# Heat delivered by ion–electron pairs to a floating wafer

Each positive ion that reaches a floating wafer is matched by one electron. The pair brings kinetic energy and also releases the energy that was spent on ionisation. For cold singly charged ions and Maxwellian electrons, the total heat per pair is

$$
W = T_e\left[\frac12\ln\frac{M}{2\pi m}+\frac52\right]+E_{iz}.
$$

Here $T_e$ is the electron temperature in energy units, $M$ and $m$ are the ion and electron masses, and $E_{iz}$ is the energy released when an ion and an electron, both at rest, form a neutral molecule at rest. The heat flux is $W$ times the ion flux. The derivation finds the ion speed at the sheath edge, then the floating voltage, and finally adds up the energy that arrives.

## Premises and conventions

The coordinate $x$ points from the plasma to the wafer, $\phi$ is the electric potential and $e$ is the positive elementary charge. The sheath edge carries the index $s$. The sheath voltage $V_s=\phi_s-\phi_w$ is the potential of the edge minus that of the wafer surface, so it is positive when the wafer is negative.

1. The plasma is steady and planar, without a magnetic field and without an RF voltage across the sheath. It contains one species of singly charged positive ion and no negative ions.
2. The ions are cold: at each position they share one speed $u(x)$. In the quasi-neutral presheath they lose momentum to the gas at a constant rate $\nu$ per ion, and no ionisation takes place there. In the sheath they neither collide nor form.
3. The electrons have the temperature $T_e$ throughout, and their density follows the Boltzmann relation $n_e\propto\exp(e\phi/T_e)$. Those that move towards the wafer at the sheath edge have a Maxwellian velocity distribution, and they cross the sheath without collisions.
4. The Debye length is much smaller than the presheath length $u_B/\nu$, with $u_B=\sqrt{T_e/M}$. In this limit the field at the sheath edge is set to zero on the scale of the sheath.
5. The surface carries no net current. For an insulating resist this condition is applied at each point of the surface.
6. Every arriving ion and electron stays and gives up its kinetic energy. No secondary electrons or photons carry energy away. Each pair leaves as one molecule in its ground state, whose thermal energy is set to zero.

The result counts heat from charged pairs. Heat from neutral species, surface chemistry and radiation from the plasma is a separate input to the wafer's energy balance.

## Step 1: the presheath brings ions up to at most $u_B$

With no ionisation in the presheath, the ion flux $nu$ is constant. Hence

$$
\frac1n\frac{dn}{dx}=-\frac1u\frac{du}{dx}.
$$

Quasi-neutrality lets the same density $n$ stand for electrons and ions. Differentiating the Boltzmann relation then gives

$$
e\frac{d\phi}{dx}=\frac{T_e}{n}\frac{dn}{dx}=-\frac{T_e}{u}\frac{du}{dx}.
$$

The momentum equation of a cold ion with friction is

$$
Mu\frac{du}{dx}=-e\frac{d\phi}{dx}-M\nu u .
$$

Insert the potential gradient, divide by $Mu$ and collect the terms in $du/dx$:

$$
\left(\frac{u_B^2}{u^2}-1\right)\frac{du}{dx}=\nu .
$$

Integration over $x$ gives, with a constant $C$,

$$
u+\frac{u_B^2}{u}=C-\nu x .
$$

Ions that enter the presheath with $u<u_B$ accelerate towards the wafer, because the bracket in the differential equation is positive. The right side of the integrated equation falls with $x$. The left side has the derivative $1-u_B^2/u^2$, so its minimum over positive $u$ is $2u_B$, reached at $u=u_B$. Once the right side has fallen to $2u_B$, the quasi-neutral solution cannot continue. The presheath therefore delivers ions with

$$
u_s\le u_B .
$$

## Step 2: the sheath needs ions with at least $u_B$

Take the wafer to be negative relative to the sheath edge; Step 4 confirms this sign. Define the scaled potential fall

$$
\psi=\frac{e(\phi_s-\phi)}{T_e},
$$

which is zero at the edge and positive at the wafer. The electron density in the sheath is $n_e=n_s e^{-\psi}$.

Ion energy conservation reads $\tfrac12Mu^2=\tfrac12Mu_s^2+T_e\psi$. Together with constant ion flux it gives

$$
n_i=n_s\left(1+\frac{2u_B^2}{u_s^2}\psi\right)^{-1/2}.
$$

Poisson's equation, with the Debye length $\lambda_D=\sqrt{\varepsilon_0T_e/(n_se^2)}$, becomes

$$
\lambda_D^2\frac{d^2\psi}{dx^2}=\frac{n_i-n_e}{n_s}.
$$

Multiply by $d\psi/dx$ and integrate from the edge, where both $\psi$ and its slope vanish:

$$
\frac{\lambda_D^2}{2}\left(\frac{d\psi}{dx}\right)^2=\int_0^\psi\frac{n_i-n_e}{n_s}\,d\psi' .
$$

The left side cannot be negative. Near the edge, expansion of the two densities to first order gives

$$
\frac{n_i-n_e}{n_s}\approx\left(1-\frac{u_B^2}{u_s^2}\right)\psi .
$$

If $u_s$ were below $u_B$, the integral would be negative for small positive $\psi$. This contradiction requires

$$
u_s\ge u_B .
$$

Steps 1 and 2 can both hold only for

$$
u_s=u_B=\sqrt{\frac{T_e}{M}} .
$$

This marginal case does permit a sheath. With $u_s=u_B$, the ion density is $n_s(1+2\psi)^{-1/2}$. Since $e^{2\psi}>1+2\psi$ for $\psi>0$, it exceeds the electron density $n_se^{-\psi}$, and the integral is positive.

The ion flux and the ion kinetic energy at the sheath edge follow:

$$
\Gamma_i=n_s\sqrt{\frac{T_e}{M}},\qquad \frac12Mu_s^2=\frac{T_e}{2}.
$$

## Step 3: the electron flux through the retarding sheath

At the sheath edge, the distribution of the velocity component $v_x$ is

$$
f(v_x)=\sqrt{\frac{m}{2\pi T_e}}\exp\left(-\frac{mv_x^2}{2T_e}\right).
$$

The sheath field acts along $x$. An electron reaches the wafer if its normal energy exceeds the barrier, $\tfrac12mv_x^2>eV_s$, and if it moves towards the wafer. Each velocity class contributes to the flux in proportion to $v_x$, so

$$
\Gamma_e=n_s\int_{\sqrt{2eV_s/m}}^{\infty}v_xf(v_x)\,dv_x .
$$

Substitute the normal energy left at the wafer, $\varepsilon=\tfrac12mv_x^2-eV_s$, for which $d\varepsilon=mv_x\,dv_x$. The integral becomes

$$
\Gamma_e=\frac{n_s}{\sqrt{2\pi mT_e}}\,e^{-eV_s/T_e}\int_0^\infty e^{-\varepsilon/T_e}\,d\varepsilon
=n_s\sqrt{\frac{T_e}{2\pi m}}\,e^{-eV_s/T_e}.
$$

The barrier lowers the number of arriving electrons. The distribution of their remaining normal energy is $e^{-\varepsilon/T_e}/T_e$, which does not contain $V_s$.

## Step 4: the floating condition fixes the voltage

Zero net current means $\Gamma_e=\Gamma_i$. The edge density cancels:

$$
\sqrt{\frac{T_e}{2\pi m}}\,e^{-eV_s/T_e}=\sqrt{\frac{T_e}{M}} .
$$

Solving for the exponential and taking the logarithm gives

$$
eV_s=\frac{T_e}{2}\ln\frac{M}{2\pi m}.
$$

For $M>2\pi m$ the logarithm is positive. The wafer is then negative relative to the sheath edge, as Step 2 assumed. The voltage grows in proportion to $T_e$ and does not depend on $n_s$.

## Step 5: kinetic energy of the ion

The ion enters the sheath with $T_e/2$ and gains $eV_s$ on the way to the wafer. It arrives with

$$
W_i=\frac{T_e}{2}+eV_s
=T_e\left[\frac12\ln\frac{M}{2\pi m}+\frac12\right].
$$

By premise 6, all of this energy becomes heat in the wafer.

## Step 6: kinetic energy of the electron

The mean normal energy of an arriving electron follows from the distribution in Step 3:

$$
\langle\varepsilon\rangle=\frac{\int_0^\infty\varepsilon e^{-\varepsilon/T_e}\,d\varepsilon}{\int_0^\infty e^{-\varepsilon/T_e}\,d\varepsilon}=T_e .
$$

The two velocity components parallel to the wafer are unaffected by the sheath field. Selection by normal velocity does not change their distributions, because the Maxwellian factorises into its three components. Each contributes a mean energy $T_e/2$, and together they contribute $T_e$. Thus

$$
W_e=T_e+T_e=2T_e .
$$

The mean kinetic energy in a volume of Maxwellian electrons is $3T_e/2$. The value at the surface is larger by $T_e/2$ because a flux weights each electron by its normal velocity.

## Step 7: energy released by recombination

Consider the wafer before and after one ion and one electron have arrived and one neutral molecule has left. Its net charge is unchanged. The kinetic energies of the arrivals have already been counted, so what remains is the conversion

$$
\text{ion at rest}+\text{electron at rest}\longrightarrow\text{molecule at rest}.
$$

By the definition of $E_{iz}$, this conversion releases $E_{iz}$. Energy conservation assigns it to the wafer, since premise 6 leaves no other carrier.

The path through the surface does not alter this amount. If the electron first enters the solid and releases a binding energy $B$, extracting it again to neutralise the ion costs $B$. The two terms cancel, so no work function or electron affinity of the resist appears in the result.

## Step 8: the sum and an energy check

Adding the three contributions gives

$$
W=W_i+W_e+E_{iz}
=T_e\left[\frac12\ln\frac{M}{2\pi m}+\frac12+2\right]+E_{iz},
$$

which is the stated result. Since the ion and electron fluxes are equal, the heat flux is

$$
q=\Gamma_iW=n_s\sqrt{\frac{T_e}{M}}
\left\{T_e\left[\frac12\ln\frac{M}{2\pi m}+\frac52\right]+E_{iz}\right\}.
$$

The same sum can be taken at the sheath edge. An electron that will reach the wafer carries $2T_e+eV_s$ there on average, because it has yet to climb the barrier. The ion carries $T_e/2$. Their total kinetic energy is $5T_e/2+eV_s$, the same as at the wafer. The sheath field takes $eV_s$ from the electron and gives $eV_s$ to the ion, so it does no net work on the pair. The energy that drives the ion into the floating wafer comes from the electrons.

## Consequence for across-wafer uniformity

Write the square bracket as $K=\tfrac12\ln[M/(2\pi m)]+\tfrac52$, so that $W=KT_e+E_{iz}$. For fixed ion species, $q$ is proportional to $n_sT_e^{1/2}(KT_e+E_{iz})$. Taking the logarithm and differentiating gives, for small variations across the wafer,

$$
\frac{\delta q}{q}=\frac{\delta n_s}{n_s}
+\left(\frac12+\frac{KT_e}{KT_e+E_{iz}}\right)\frac{\delta T_e}{T_e}.
$$

The heat flux follows the edge density in direct proportion. Its response to the electron temperature has two parts: the term $\tfrac12$ comes from the ion flux, and the fraction comes from the energy per pair. Because that fraction lies between 0 and 1, the coefficient lies between $\tfrac12$ and $\tfrac32$. This relation applies to an insulating surface with a planar sheath and zero net current at each location, and with lateral variations that are slow compared with the presheath length.

## Numerical illustration: resist-coated wafer in an O₂ plasma

Consider a model O₂ plasma in which O₂⁺ is the sole positive ion and negative ions are absent. The ion mass is 32 amu. The assumed parameters are an electron temperature of 3 eV, a sheath-edge density of 3 × 10¹⁰ cm⁻³ and a recombination energy of 12 eV. The wafer has a diameter of 300 mm, and its insulating resist surface floats at each point.

The sheath-edge speed is 3010 m/s, which gives an ion flux of 9.02 × 10¹⁵ cm⁻² s⁻¹. The floating condition gives a sheath voltage of 13.7 V. The energy per pair is made up as follows:

| Contribution | Formula | Energy (eV) |
|---|---|---:|
| Ion kinetic energy | $eV_s+T_e/2$ | 15.2 |
| Electron kinetic energy | $2T_e$ | 6 |
| Recombination | $E_{iz}$ | 12 |
| Total | $W$ | 33.2 |

The ion's kinetic energy is the largest of the three contributions in this model. Multiplying the total by the ion flux gives a heat flux of 48.0 mW/cm². If this flux is uniform over the wafer face, the pairs deliver 33.9 W in total.

The ion kinetic energy, the electron kinetic energy and the recombination energy per pair are compared as the electron temperature varies, with the ion mass fixed at 32 amu and $E_{iz}$ at 12 eV. Recombination is the largest contribution below $T_e$ = 2.37 eV, and the ion kinetic energy is the largest above it.

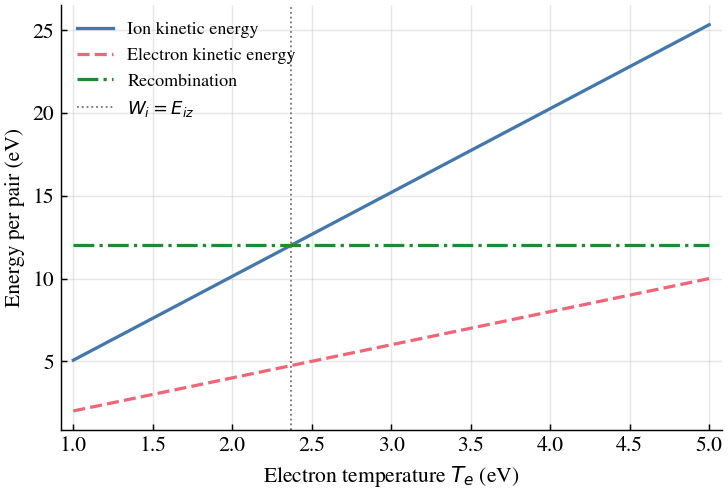

The coefficient of $\delta T_e/T_e$ is 1.14. At fixed edge density, a local electron temperature that is higher by 5 % therefore raises the local heat flux by 5.69 % to first order.